\section*{Small adiabatic ratio, yet the spin flips: which conditions are sufficient?}

\textbf{Question.} A spin one-half sits in a magnetic field of constant magnitude. The field direction runs around a narrow cone of half-angle $\theta$ at angular frequency $w$, and the level splitting is $\hbar\omega_0$. The criterion I was given for adiabatic following is
\[
\left|\frac{\hbar\langle m|\dot n\rangle}{E_m-E_n}\right|\ll 1 .
\]
For $w=\omega_0$ I get $\tfrac12\sin\theta$ for the left side, which I can make as small as I like. But the same field is a resonant drive, and a resonant drive should flip the spin. Does the spin follow or flip? And if the criterion is not enough, what must be added so that following is guaranteed?

\bigskip
\textbf{Answer.} It flips, with probability $\cos^2(\theta/2)$ after a suitable time. Following is guaranteed if two time integrals over the whole run are small along with your ratio. I first solve the cone, then prove the sufficient conditions, then put the cone into them.

\subsection*{1. The cone, solved}

Premises: $0<\theta<\pi/2$, $w>0$, and
\begin{equation}
H(t)=\frac{\hbar\omega_0}{2}\,\mathbf b(t)\cdot\boldsymbol\sigma,\qquad
\mathbf b(t)=(\sin\theta\cos wt,\ \sin\theta\sin wt,\ \cos\theta).
\label{H}
\end{equation}
The energies are $E_\pm=\pm\hbar\omega_0/2$. Let $U(t)=e^{-iwt\sigma_z/2}$. Since $\sigma_x$ anticommutes with $\sigma_z$, we have $\sigma_xU^\dagger=U\sigma_x$, so
\[
U\sigma_xU^\dagger=U^2\sigma_x=(\cos wt-i\sigma_z\sin wt)\,\sigma_x
=\sigma_x\cos wt+\sigma_y\sin wt ,
\]
where $\sigma_z\sigma_x=i\sigma_y$ was used. Hence $H(t)=U(t)H(0)U^\dagger(t)$, and instantaneous eigenvectors are $U(t)|\pm_0\rangle$ with
\begin{equation}
|+_0\rangle=\begin{pmatrix}\cos\frac\theta2\\[2pt] \sin\frac\theta2\end{pmatrix},\qquad
|-_0\rangle=\begin{pmatrix}-\sin\frac\theta2\\[2pt] \cos\frac\theta2\end{pmatrix}.
\label{vec}
\end{equation}
Three matrix elements will be needed:
\begin{equation}
\langle\pm_0|\sigma_z|\pm_0\rangle=\pm\cos\theta,\qquad
\langle+_0|\sigma_z|-_0\rangle=-2\sin\tfrac\theta2\cos\tfrac\theta2=-\sin\theta .
\label{elements}
\end{equation}
Because $\dot U=-\tfrac{i}{2}wU\sigma_z$, the coupling between the two eigenvectors is
\[
\langle+_0|U^\dagger\dot U|-_0\rangle=\tfrac i2\,w\sin\theta ,
\]
and your ratio is $w\sin\theta/(2\omega_0)$. At $w=\omega_0$ it equals $\tfrac12\sin\theta$, as you found.

Now write $|\psi\rangle=U|\chi\rangle$. The Schr\"odinger equation $i\hbar|\dot\psi\rangle=H|\psi\rangle$ becomes
\[
i|\dot\chi\rangle=K|\chi\rangle,\qquad
K=\frac{\omega_0}{2}\,\mathbf b(0)\cdot\boldsymbol\sigma-\frac w2\,\sigma_z
=\frac12\,\boldsymbol\Omega\cdot\boldsymbol\sigma,
\]
with the constant vector $\boldsymbol\Omega=(\omega_0\sin\theta,\,0,\,\omega_0\cos\theta-w)$. Its length obeys
\begin{equation}
\Omega^2=\omega_0^2+w^2-2\omega_0w\cos\theta
=(\omega_0-w)^2+4\omega_0w\sin^2\tfrac\theta2 .
\label{Omega}
\end{equation}
From $(\boldsymbol\Omega\cdot\boldsymbol\sigma)^2=\Omega^2$ the exponential series sums to
\[
e^{-iKt}=\cos\frac{\Omega t}{2}-i\,\frac{\boldsymbol\Omega\cdot\boldsymbol\sigma}{\Omega}\,\sin\frac{\Omega t}{2}.
\]
Start in the lower level, $|\chi(0)\rangle=|-_0\rangle$. The amplitude in the instantaneous upper level is $\langle+_0|U^\dagger|\psi\rangle=\langle+_0|\chi\rangle$. The unit matrix and $\mathbf b(0)\cdot\boldsymbol\sigma$ do not connect $|-_0\rangle$ to $|+_0\rangle$, so the term $-w\sigma_z$ in $\boldsymbol\Omega\cdot\boldsymbol\sigma$ supplies the whole amplitude. With \eqref{elements},
\begin{equation}
\langle+_0|\chi(t)\rangle=-i\,\frac{w\sin\theta}{\Omega}\sin\frac{\Omega t}{2},
\qquad
P(t)=\frac{w^2\sin^2\theta}{\Omega^2}\,\sin^2\frac{\Omega t}{2}.
\label{P}
\end{equation}

At $w=\omega_0$, \eqref{Omega} gives $\Omega=2\omega_0\sin(\theta/2)$. The prefactor in \eqref{P} is then
\[
\frac{\sin^2\theta}{4\sin^2(\theta/2)}=\cos^2\frac\theta2 ,
\]
and it is reached when $\Omega t=\pi$:
\begin{equation}
P(T_\pi)=\cos^2\frac\theta2,\qquad
T_\pi=\frac{\pi}{2\omega_0\sin(\theta/2)} .
\label{flip}
\end{equation}
As $\theta\to0$ your ratio tends to zero while this probability tends to one. Smallness of the ratio alone therefore does not imply adiabatic following.

\subsection*{2. Conditions that are sufficient}

Premises: $H(t)$ acts on $N$ levels for $0\le t\le T$; its eigenvalues $E_n(t)$ stay distinct and are continuously differentiable; its normalised eigenvectors can be chosen twice continuously differentiable; and the system starts in one eigenvector $|n(0)\rangle$.

\textbf{Phase convention.} Normalisation makes $\langle k|\dot k\rangle$ imaginary for every level $k$. Multiplying $|k(t)\rangle$ by the phase factor $\exp\!\left(-\int_0^t\langle k|\dot k\rangle\,ds\right)$ gives eigenvectors with
\begin{equation}
\langle k|\dot k\rangle=0\quad\text{for every }k .
\label{pt}
\end{equation}
All formulas in this section use this choice.

Expand the state with the dynamical phases taken out:
\[
|\psi\rangle=\sum_k c_k\,e^{-i\varphi_k}|k\rangle,\qquad
\varphi_k(t)=\frac1\hbar\int_0^tE_k\,ds .
\]
Insert this in the Schr\"odinger equation. The derivatives of the phases cancel the energies, and projection on $\langle m|$ leaves
\begin{equation}
\dot c_m=-\sum_{l\ne m}\langle m|\dot l\rangle\,e^{i(\varphi_m-\varphi_l)}c_l ,
\label{cm}
\end{equation}
the term $l=m$ being removed by \eqref{pt}. Define, for $m\ne n$,
\[
G_m=\frac{\hbar\langle m|\dot n\rangle}{E_m-E_n},\qquad
\Phi_m=\varphi_m-\varphi_n,\qquad
\dot\Phi_m=\frac{E_m-E_n}{\hbar}.
\]
Differentiating $\langle n|m\rangle=0$ gives $\langle n|\dot m\rangle=-\langle m|\dot n\rangle^*=-\dot\Phi_mG_m^*$. So \eqref{cm}, written for the initial level, reads
\begin{equation}
\dot c_n=\sum_{m\ne n}\dot\Phi_m\,G_m^*\,e^{-i\Phi_m}c_m
=i\sum_{m\ne n}G_m^*\,c_m\,\frac{d}{dt}e^{-i\Phi_m}.
\label{cn}
\end{equation}
Integrate by parts from $0$ to $t$. The lower boundary term vanishes because $c_m(0)=0$ for $m\neq n$, and $c_n(0)=1$:
\begin{equation}
c_n(t)-1=i\sum_{m\ne n}G_m^*c_m e^{-i\Phi_m}\Big|_{t}
-i\sum_{m\ne n}\int_0^t e^{-i\Phi_m}\left(\dot G_m^*c_m+G_m^*\dot c_m\right)ds .
\label{parts}
\end{equation}
Replace $\dot c_m$ by \eqref{cm}, take absolute values, and use $|c_k|\le1$, which follows from the norm. Since the integrands are then non-negative, extending the integrals to $T$ cannot lower the bound. For every $t$ in the run,
\begin{equation}
|c_n(t)-1|\le B,\qquad
B=\sum_{m\ne n}\Big[\max_{[0,T]}|G_m|+\int_0^T|\dot G_m|\,dt
+\sum_{l\ne m}\int_0^T|G_m|\,|\langle m|\dot l\rangle|\,dt\Big].
\label{bound}
\end{equation}
The sum over $l$ includes $l=n$.

If $B\le1$, then $|c_n|\ge1-B$, and the probability of having left level $n$ obeys
\begin{equation}
1-|c_n(t)|^2\le1-(1-B)^2\le2B .
\label{leave}
\end{equation}
Thus the following three conditions, for all $m\ne n$ and $l\ne m$, together suffice:
\begin{align}
\left|\frac{\hbar\langle m|\dot n\rangle}{E_m-E_n}\right|&\ll1
\quad\text{throughout the run},\label{A}\\
\int_0^T\left|\frac{d}{dt}\,\frac{\hbar\langle m|\dot n\rangle}{E_m-E_n}\right|dt&\ll1,\label{Bc}\\
\int_0^T\left|\frac{\hbar\langle m|\dot n\rangle}{E_m-E_n}\right|\,|\langle m|\dot l\rangle|\,dt&\ll1.\label{C}
\end{align}
Here ``$\ll1$'' has a definite meaning. If each left side is at most $\varepsilon$, there are $N-1$ terms of each of the first two kinds and $(N-1)^2$ of the third, so
\[
B\le\left[2(N-1)+(N-1)^2\right]\varepsilon=(N^2-1)\,\varepsilon ,
\]
and $(N^2-1)\varepsilon$ must be small. The proof shows sufficiency; it does not show that a run violating \eqref{Bc} or \eqref{C} must fail.

\textbf{Slow traversal of a fixed path.} Let $H$ depend on time through $\lambda=t/T$, with the function $H(\lambda)$ fixed. The eigenvectors obeying \eqref{pt} then depend on $\lambda$ alone, and $\langle m|\dot l\rangle=T^{-1}\langle m|\partial_\lambda l\rangle$. So $G_m=T^{-1}\gamma_m(\lambda)$, where $\gamma_m$ does not contain $T$. The integrals become
\[
\int_0^T|\dot G_m|\,dt=\frac1T\int_0^1|\partial_\lambda\gamma_m|\,d\lambda,\qquad
\int_0^T|G_m||\langle m|\dot l\rangle|\,dt=\frac1T\int_0^1|\gamma_m||\langle m|\partial_\lambda l\rangle|\,d\lambda .
\]
All of $B$ is proportional to $1/T$, and \eqref{leave} gives the adiabatic theorem as $T\to\infty$. The resonant cone does not contradict it: lengthening the run at fixed $w=\omega_0$ adds turns to the path, whereas the theorem keeps the path fixed.

\subsection*{3. Which condition the resonant cone breaks}

Take $n=-$ and $m=+$. From \eqref{elements}, the vectors $U|\pm_0\rangle$ have diagonal terms
\[
\langle\pm_0|U^\dagger\dot U|\pm_0\rangle=\mp\tfrac i2\,w\cos\theta ,
\]
so they do not obey \eqref{pt}. The vectors that do are
\[
|+\rangle=e^{\frac i2wt\cos\theta}\,U|+_0\rangle,\qquad
|-\rangle=e^{-\frac i2wt\cos\theta}\,U|-_0\rangle .
\]
Differentiating the extra phase of $|-\rangle$ yields a multiple of $|-\rangle$, which is orthogonal to $|+\rangle$. Hence
\begin{equation}
\langle+|\dot-\rangle=\frac i2\,w\sin\theta\,e^{-iwt\cos\theta},\qquad
G_+=\frac{iw\sin\theta}{2\omega_0}\,e^{-iwt\cos\theta}.
\label{G}
\end{equation}
The modulus of $G_+$ is constant, but its phase turns. With two levels, $l=-$ is the sole term in \eqref{C}, and the two integrals are
\begin{equation}
I_1=\int_0^T|\dot G_+|\,dt=\frac{w^2T}{2\omega_0}\sin\theta\cos\theta,\qquad
I_2=\int_0^T|G_+||\langle+|\dot-\rangle|\,dt=\frac{w^2T}{4\omega_0}\sin^2\theta .
\label{I}
\end{equation}
Put $w=\omega_0$ and $T=T_\pi$ from \eqref{flip}:
\begin{equation}
I_1=\frac\pi2\cos\frac\theta2\cos\theta,\qquad
I_2=\frac\pi2\sin\frac\theta2\cos^2\frac\theta2 .
\label{Ires}
\end{equation}
As $\theta\to0$, $I_2\to0$ but $I_1\to\pi/2$. The narrow resonant cone satisfies \eqref{A} and \eqref{C} and violates \eqref{Bc}.

The half-angle $\theta$ is varied in the plot of the ratio $|G_+|$, the two integrals and the flip probability $P(T_\pi)$, with $w=\omega_0$ held fixed and each run ending at its own $T_\pi$. Towards narrow cones the ratio and $I_2$ go to zero, while $I_1$ rises to $\pi/2$ and the flip probability to one.

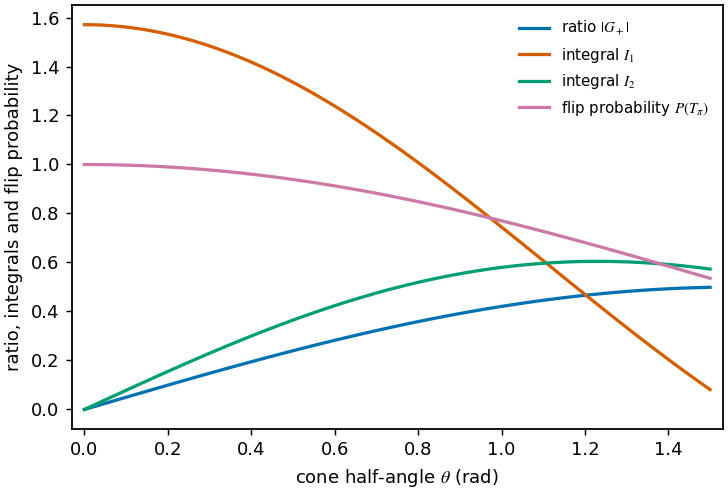

The amplitude equation shows the mechanism. By \eqref{cm} and \eqref{G},
\[
\dot c_+=-\frac i2\,w\sin\theta\;e^{i(\omega_0-w\cos\theta)t}\,c_- .
\]
The turning phase of the coupling subtracts from the dynamical phase $\omega_0t$. At $w=\omega_0$ the phase left over at the end of the run is
\[
\omega_0(1-\cos\theta)\,T_\pi=\pi\sin\tfrac\theta2 ,
\]
which tends to zero with $\theta$, so small contributions to $c_+$ add up instead of cancelling. At $w=\omega_0/\cos\theta$ the leftover frequency is zero. There $\Omega^2=\omega_0^2\tan^2\theta=w^2\sin^2\theta$, and by \eqref{P} the flip becomes complete.

The phase convention is essential here. With the vectors $U|\pm_0\rangle$, the corresponding ratio is constant and its derivative is zero, so \eqref{Bc} would appear to hold although the spin flips. In that choice the information sits in the diagonal terms $\langle k|\dot k\rangle$, which \eqref{C} leaves out.

For comparison, one slow turn with $T=2\pi/w$ gives
\[
B=\frac w{\omega_0}\left[\frac{\sin\theta}2+\pi\sin\theta\cos\theta+\frac\pi2\sin^2\theta\right],
\]
which tends to zero with $w/\omega_0$. That spin follows.

\subsection*{4. Numbers: a donor spin at one tesla}

Model the electron spin bound to a donor in a doped semiconductor as an isolated spin one-half with Hamiltonian $\tfrac12g\mu_{\mathrm B}\mathbf B\cdot\boldsymbol\sigma$ and an assumed $g=$ 2. The static field is $B_0=$ 1 T, and a field $B_1=$ 10⁻⁶ T rotates in the plane perpendicular to it, in the sense of \eqref{H}. Then
\[
\tan\theta=\frac{B_1}{B_0},\qquad
\omega_0=\frac{g\mu_{\mathrm B}}{\hbar}\sqrt{B_0^2+B_1^2},
\]
which gives $\theta=$ 1.00 × 10⁻⁶ rad and $\omega_0=$ 1.76 × 10¹¹ rad/s. At $w=\omega_0$ the flip time \eqref{flip} is $T_\pi=$ 1.79 × 10⁻⁵ s. The second column below is this resonant run. The third has the same cone and the same duration, but the field turns at $w=$ 10⁶ rad/s.

\begin{center}
\begin{tabular}{lll}
Quantity & Resonant run & Slow run\\
\hline
Ratio $|G_+|$ & 5.00 × 10⁻⁷ & 2.84 × 10⁻¹²\\
Integral $I_1$ & 1.57 & 5.08 × 10⁻¹¹\\
Integral $I_2$ & 7.85 × 10⁻⁷ & 2.54 × 10⁻¹⁷
\end{tabular}
\end{center}

In the resonant run the probability of still being in the instantaneous lower level at $T_\pi$ is $\sin^2(\theta/2)=$ 2.50 × 10⁻¹³: the spin has flipped, although the ratio in the first row is below one millionth. In the slow run all three entries are small, and \eqref{leave} limits the probability of having left the lower level to at most $2B=$ 1.07 × 10⁻¹⁰ at every moment of the run. The integral $I_1$ separates the two cases: it exceeds one in the run that flips the spin and stays below one billionth in the run that the spin follows.